## Decomposition of HfI₄ at a hot filament: a three-species model

Let an iodide decompose at a filament according to

$$\mathrm{MI}_n(g)\rightleftharpoons \mathrm{M}(s)+n\,\mathrm{I}(g).$$

The gas starts as pure $\mathrm{MI}_n$ and reaches equilibrium at the filament temperature $T$ and a fixed total pressure $P$. It is ideal and contains $\mathrm{MI}_n$ and atomic iodine alone. The solid is pure M with unit activity. Pressures enter the equilibrium constant $K$ relative to $p^\circ=1$ bar, and $x=P/p^\circ$.

### General statement

Of one mole of iodide, let the fraction $a$ decompose. The gas then holds $1-a$ moles of $\mathrm{MI}_n$ and $na$ moles of I, in total $1+(n-1)a$. The partial pressures are

$$\frac{p_{\mathrm{I}}}{p^\circ}=\frac{na\,x}{1+(n-1)a},\qquad \frac{p_{\mathrm{MI}_n}}{p^\circ}=\frac{(1-a)\,x}{1+(n-1)a},$$

and the law of mass action, $K=(p_{\mathrm I}/p^\circ)^n/(p_{\mathrm{MI}_n}/p^\circ)$, gives

$$K=\frac{(na)^n\,x^{\,n-1}}{(1-a)\,[1+(n-1)a]^{\,n-1}}.\tag{1}$$

At fixed $x$, the logarithm of the right side has the derivative

$$\frac{\partial \ln K}{\partial a}=\frac{n}{a(1-a)[1+(n-1)a]}>0 .$$

Holding $K$ constant while $P$ changes therefore requires

$$\frac{da}{d\ln P}=-\frac{n-1}{n}\,a(1-a)[1+(n-1)a].\tag{2}$$

For $n>1$, lower pressure raises the decomposed fraction. For $n=1$ the pressure has no effect on it.

### The model for HfI₄

With $n=4$, the model has three species: HfI₄(g), I(g) and Hf(s). Its thermochemistry is one number, the standard reaction Gibbs energy $\Delta_rG^\circ$, with $K=\exp(-\Delta_rG^\circ/RT)$.

Instead of starting from (1), take the iodine pressure as the unknown and scale it:

$$u=\frac{p_{\mathrm I}}{p^\circ K^{1/3}},\qquad w=\frac{x}{K^{1/3}}.$$

Mass action gives $p_{\mathrm{HfI_4}}/p^\circ=K^{1/3}u^4$. The two partial pressures add up to $P$, so

$$u^4+u=w.\tag{3}$$

The left side increases with $u$ from zero, so there is one positive root. The mole ratio of iodine to iodide is $4a/(1-a)=u/u^4$, hence

$$a=\frac{1}{1+4u^3}.\tag{4}$$

Equation (3) is solved by the factorisation

$$u^4+u-w=(u^2+su+b)(u^2-su+c),$$

$$b=\tfrac12\left(s^2-\tfrac1s\right),\qquad c=\tfrac12\left(s^2+\tfrac1s\right),\qquad bc=-w .$$

With $t=s^2$ and $s>0$, the last condition becomes $t^3+4wt-1=0$. Its real root is

$$t=2q\,\sinh\!\left[\tfrac13\,\mathrm{arsinh}\frac{1}{2q^3}\right],\qquad q=\sqrt{\frac{4w}{3}} .$$

Since $c>0$ and $bc<0$, $b$ is negative, and the first quadratic factor supplies the positive root:

$$u=\frac12\left(\sqrt{\frac2s-s^2}-s\right),\qquad s=\sqrt t.\tag{5}$$

Equations (4) and (5) give $a$ in closed form.

### Numbers at the filament

Take $T$ = 1800 K and an assumed $\Delta_rG^\circ$ of 240 kJ/mol at this temperature. Then $K$ = 1.09 × 10⁻⁷. The results below belong to this model, since they rest on the assumed Gibbs energy.

| $P$ / Pa | $w$ | $u$ | $a$ | $p_{\mathrm I}$ / Pa |
|---:|---:|---:|---:|---:|
| 100 | 0.210 | 0.208 | 0.965 | 99.1 |
| 1000 | 2.10 | 1.02 | 0.191 | 486 |
| 10000 | 21.0 | 2.08 | 0.0269 | 994 |

For the middle row, the closed form runs through $t$ = 0.119 and $s$ = 0.345 to $u$ = 1.02.

### Comparison with the general statement

Equation (4) gives

$$1-a=\frac{4u^3}{1+4u^3},\qquad 1+3a=\frac{4(1+u^3)}{1+4u^3}.$$

Inserted into the right side of (1) with $n=4$, these yield

$$\frac{256\,a^4x^3}{(1-a)(1+3a)^3}=\frac{x^3}{u^3(1+u^3)^3}=\left(\frac{x}{u+u^4}\right)^3=K,$$

where the last step uses (3). The model thus satisfies the general statement identically at every positive pressure. Numerically, the middle row returns $K$ = 1.09 × 10⁻⁷.

The two limits follow from (3) and (4). For $w\to0$, $u\to w$ and

$$1-a\to4w^3=\frac{4x^3}{K}.$$

For $w\to\infty$, $u\to w^{1/4}$ and

$$a\to\frac{1}{4w^{3/4}}=\frac{K^{1/4}}{4x^{3/4}}.$$

Low pressure drives the decomposition towards completion, and high pressure suppresses it.

The decomposed fraction must be distinguished from the amount of metal per volume of gas. Each deposited hafnium atom leaves four iodine atoms in the gas, so the deposit per unit volume of the final gas is

$$\frac{n_{\mathrm{Hf}}}{V}=\frac{p_{\mathrm I}}{4RT}.$$

By (3), $u$ and therefore $p_{\mathrm I}$ increase with $P$ at fixed $T$. Lowering the pressure thus raises the share of the iodide that deposits its metal, while it reduces the equilibrium deposit per unit volume of gas. The columns for $a$ and $p_{\mathrm I}$ show these opposite trends.

Total pressure $P$ is varied in the figure, with $T$ = 1800 K and $\Delta_rG^\circ$ = 240 kJ/mol held fixed; the curves are the decomposed fraction $a$ and the scaled iodine pressure $u$, which is proportional to the deposit per unit volume of gas. As the pressure rises, $a$ falls from near complete decomposition towards zero, while $u$ climbs steadily.

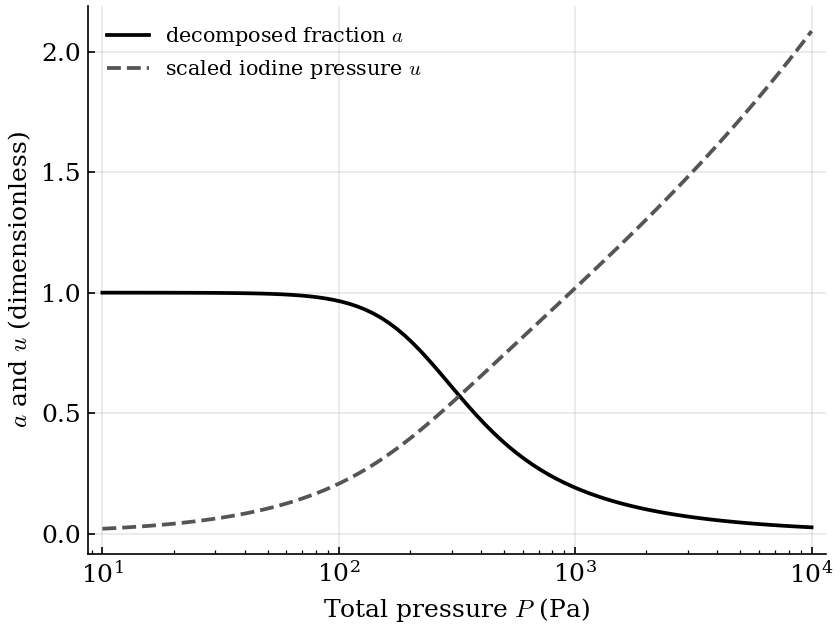

